# Staged rinse of a 100 mm wafer: dilution by equal fills and its exponential limit

## Problem

A wafer of diameter $D_w$ = 100 mm and thickness $t_w$ = 0.5 mm leaves an aqueous developer bath. It carries a liquid volume $v$ = 1 mL, in which tetramethylammonium hydroxide is dissolved at the concentration $c_0$ = 260 mmol/L. The solute to be rinsed off is counted as tetramethylammonium ions.

The wafer is rinsed by immersion in a round, flat-bottomed tray of inner diameter $D_t$ = 110 mm. In each step the tray receives fresh water, the wafer is immersed, the liquid is mixed, and the tray is drained. The liquid must stand at least $H$ = 2.5 mm deep in the tray with the wafer in it, so that the wafer is covered. The volume of the wafer holder is set to zero.

The model rests on these premises:

- The fresh water contains no solute, and liquid volumes add.
- Mixing is complete in every step, so the carried liquid and the fresh water reach one common concentration.
- Draining leaves the same volume $v$ on the wafer each time and nothing in the tray. It removes liquid without changing its concentration.
- The solute neither reacts nor binds to the wafer, the resist or the tray.

The remaining fraction $f$ is the amount of solute on the wafer after the last draining, divided by the amount before the first fill.

**(a)** A total water volume $V$ is divided into $n$ equal fills. Derive the remaining fraction $f_n$. Show that it decreases with $n$ at fixed $V$, and find its limit for $n\to\infty$.

**(b)** Find the smallest fill that covers the wafer. For $V$ = 120 mL, find the largest permitted number of equal fills, and tabulate the remaining fraction and the final concentration.

**(c)** The same 120 mL is used in three fills of 80 mL, 20 mL and 20 mL. By what factor does the residue exceed that of three equal fills?

**(d)** How many equal fills would suffice to bring $f_n$ within 10 % of its limit for $V$ = 120 mL, and how large would each fill be?

**(e)** The concentration on the wafer must fall to $c_t$ = 0.001 mmol/L. Find the schedule that uses the least water while every fill covers the wafer.

## Solution

### (a) Remaining fraction, monotonicity and limit

Let $c_k$ be the concentration in the carried liquid after step $k$. Before mixing in step $k$, the wafer brings the amount $c_{k-1}v$, and the fresh water brings none. After mixing, this amount occupies the volume $v+V/n$. Conservation of solute gives

$$
c_k\left(v+\frac{V}{n}\right)=c_{k-1}v,
\qquad
\frac{c_k}{c_{k-1}}=\frac{1}{1+V/(nv)} .
$$

Draining leaves the volume $v$ at the concentration $c_k$, so the next step starts from the same situation with $c_k$ in place of $c_{k-1}$. Since the carried volume is the same at the start and at the end, the ratio of amounts equals the ratio of concentrations. After $n$ steps,

$$
f_n=\frac{c_n}{c_0}=\left(1+\frac{V}{nv}\right)^{-n}.
$$

**Decrease with $n$.** Consider first $m$ fills of arbitrary volumes $V_1,\dots,V_m\ge 0$ with the sum $V$. The same balance, applied to each fill, gives

$$
\frac1f=\prod_{i=1}^{m}\left(1+\frac{V_i}{v}\right).
$$

The factors are positive, and their sum is fixed at $m+V/v$. By the inequality of the arithmetic and geometric means,

$$
\frac1f\le\left(1+\frac{V}{mv}\right)^{m},
$$

with equality if and only if all fills are equal. Equal fills therefore leave the least solute for given $m$ and $V$.

Now regard $n$ equal fills as a schedule of $n+1$ fills, of which the last has zero volume. For $V>0$ these $n+1$ fills are not all equal, so the inequality is strict:

$$
\left(1+\frac{V}{nv}\right)^{n}<\left(1+\frac{V}{(n+1)v}\right)^{n+1}.
$$

Taking reciprocals gives $f_{n+1}<f_n$.

**Limit.** Write $x=V/v$, a pure number. For $t\ge0$, the inequalities $1-t\le 1/(1+t)\le 1$ hold. The left one follows from $(1-t)(1+t)=1-t^2\le1$. Integration from $0$ to $u$ gives

$$
u-\frac{u^2}{2}\le\ln(1+u)\le u .
$$

With $u=x/n$ and $\ln f_n=-n\ln(1+x/n)$, this becomes

$$
-x\le\ln f_n\le -x+\frac{x^2}{2n},
\qquad
1\le\frac{f_n}{e^{-x}}\le \exp\!\left(\frac{x^2}{2n}\right).
$$

At fixed $x$ the upper bound tends to 1 as $n\to\infty$, and therefore

$$
\lim_{n\to\infty}f_n=e^{-V/v}.
$$

The decrease with $n$ and the approach to this limit are shown by plotting $f_n$ against $V/v$, with the number of equal fills $n$ held fixed along each curve. At any given $V/v>0$, more fills leave less solute, but every curve stays above $e^{-V/v}$. The ratio of $f_n$ to the limit grows with $V/v$, so a larger water volume needs more fills to come equally close to it.

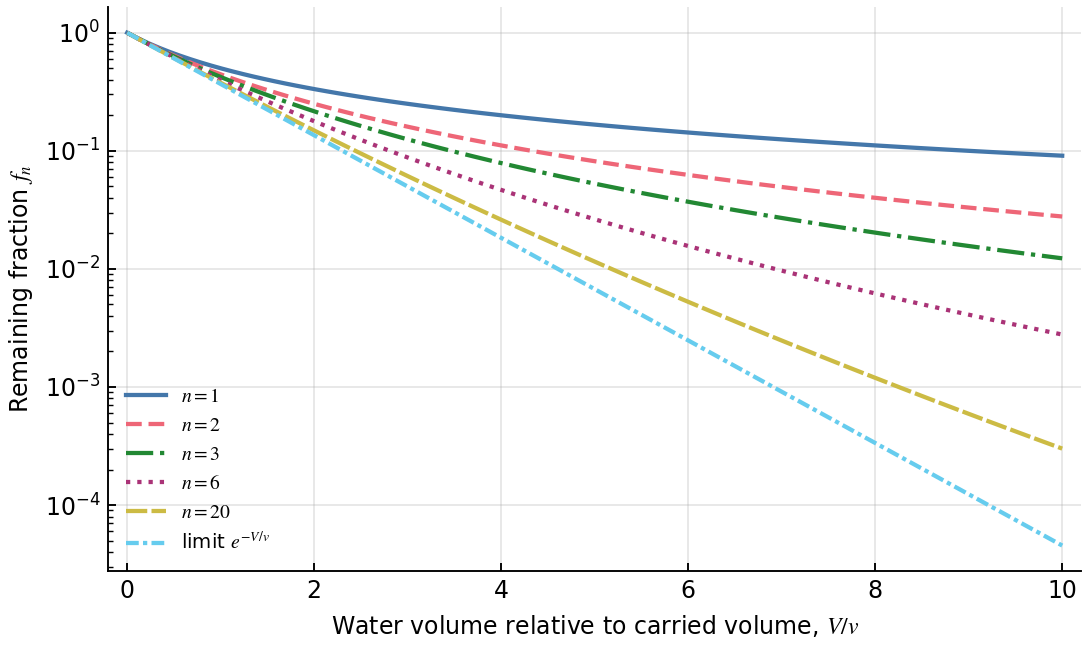

### (b) Smallest fill and the table

At the depth $H$, the tray volume $\pi D_t^2H/4$ is shared by the wafer, the carried liquid and the fresh water. The smallest fill is

$$
V_{\min}=\frac{\pi}{4}\left(D_t^2H-D_w^2t_w\right)-v .
$$

With the data,

$V_{\min}$ = (π/4)[(110 mm)² × 2.5 mm − (100 mm)² × 0.5 mm] − 1 mL = 18.8 mL,

where 1 mL = 1 cm³ has been used. Six fills from 120 mL hold 20 mL each, which covers the wafer. Seven would hold 17.1 mL each, which does not. The largest permitted number is therefore $n=6$.

For three fills, as an example of the arithmetic,

$f_3$ = [1 + (120 mL)/(3 × 1 mL)]⁻³ = 1.45 × 10⁻⁵,

and $c_3=f_3c_0$ = 1.45 × 10⁻⁵ × 260 mmol/L = 0.00377 mmol/L. The other rows follow in the same way.

| Number of fills $n$ | Volume per fill (mL) | Remaining fraction $f_n$ | Final concentration (mmol/L) |
|---:|---:|---:|---:|
| 1 | 120 | 0.00826 | 2.15 |
| 2 | 60 | 2.69 × 10⁻⁴ | 0.0699 |
| 3 | 40 | 1.45 × 10⁻⁵ | 0.00377 |
| 4 | 30 | 1.08 × 10⁻⁶ | 2.82 × 10⁻⁴ |
| 6 | 20 | 1.17 × 10⁻⁸ | 3.03 × 10⁻⁶ |

The water volume is the same in every row. Going from one fill to six lowers the residue by the factor $f_1/f_6$ = 7.09 × 10⁵.

### (c) Unequal fills

The product formula from part (a) gives

$$
f_u=\left[\left(1+\frac{V_1}{v}\right)\left(1+\frac{V_2}{v}\right)^2\right]^{-1},
$$

with $V_1$ = 80 mL and $V_2$ = 20 mL. The result is $f_u$ = 2.80 × 10⁻⁵. Compared with three equal fills,

$f_u/f_3$ = 1.93.

The unequal schedule leaves this factor more solute with the same water and the same number of fills. The order of the fills does not matter, because the factors of the product commute.

### (d) Distance from the exponential limit

For $V$ = 120 mL, $x$ = (120 mL)/(1 mL) = 120, and the limiting fraction is $e^{-x}$ = 7.67 × 10⁻⁵³. Let $\delta$ = 10 % be the permitted relative excess over this limit. The upper bound from part (a) guarantees $f_n\le(1+\delta)e^{-x}$ if

$$
\frac{x^2}{2n}\le\ln(1+\delta),
\qquad
n\ge n_s=\frac{V^2}{2v^2\ln(1+\delta)} .
$$

This gives $n_s$ = 7.55 × 10⁴; any integer at or above this value suffices. The fill volume at $n_s$ is

$V/n_s$ = 1.59 µL.

This is below the covering volume $V_{\min}$ = 18.8 mL. Such a schedule cannot be carried out by immersion in this tray. For the permitted schedules, $e^{-V/v}$ is a lower bound on the residue, and the finite-$n$ formula gives the residue itself.

### (e) Least water for a required concentration

The required fraction is

$f_t=c_t/c_0$ = (0.001 mmol/L)/(260 mmol/L) = 3.85 × 10⁻⁶.

Setting $f_n=f_t$ and solving for the total volume gives

$$
V_n^{*}=nv\left(f_t^{-1/n}-1\right).
$$

This volume decreases with $n$. At the volume $V_n^*$, a schedule of $n+1$ equal fills leaves less than $f_t$, by part (a). Since the remaining fraction falls as the water volume grows, $n+1$ fills reach $f_t$ with less water, so $V_{n+1}^*<V_n^*$.

With $L=\ln(1/f_t)$, the volume is $V_n^*=nv(e^{L/n}-1)$, which tends to $vL$ for $n\to\infty$. Here this limit is 1 mL × ln(2.60 × 10⁵) = 12.5 mL.

| Number of fills $n$ | Total water $V_n^*$ (mL) | Volume per fill (mL) |
|---:|---:|---:|
| 2 | 1020 | 509 |
| 3 | 188 | 62.8 |
| 4 | 86.3 | 21.6 |
| 5 | 55.5 | 11.1 |

Four equal fills satisfy the covering condition, because 21.6 mL exceeds 18.8 mL. Five equal fills at $V_5^*$ do not satisfy it.

It remains to compare four equal fills with every other permitted schedule, including unequal ones:

- With at most four fills, part (a) shows that a schedule of $m$ fills needs at least $V_m^*$, and $V_m^*\ge V_4^*$ for $m\le4$.
- With five or more fills, the covering condition alone requires at least $5V_{\min}$ = 94.2 mL, which is more than $V_4^*$ = 86.3 mL.

The least water is therefore used by four equal fills of 21.6 mL.

**Check by following the solute.** Each fill multiplies the concentration by

$r=v/(v+V_4^*/4)$ = (1 mL)/(1 mL + 21.6 mL) = 0.0443.

| After fill | Concentration on the wafer (mmol/L) | Amount drained in this step (µmol) |
|---:|---:|---:|
| 1 | 11.5 | 248 |
| 2 | 0.510 | 11.0 |
| 3 | 0.0226 | 0.487 |
| 4 | 0.00100 | 0.0216 |

The last concentration equals the required $c_t$. The four drained amounts and the amount $c_tv$ left on the wafer add up to the initial amount $c_0v$ = 260 µmol.

## Result

Under the stated premises, $n$ equal fills of total volume $V$ leave the fraction $(1+V/(nv))^{-n}$, which decreases with $n$ towards $e^{-V/v}$. With the covering condition of this tray, the required concentration of 0.001 mmol/L is reached with the least water by four equal fills, 86.3 mL in total.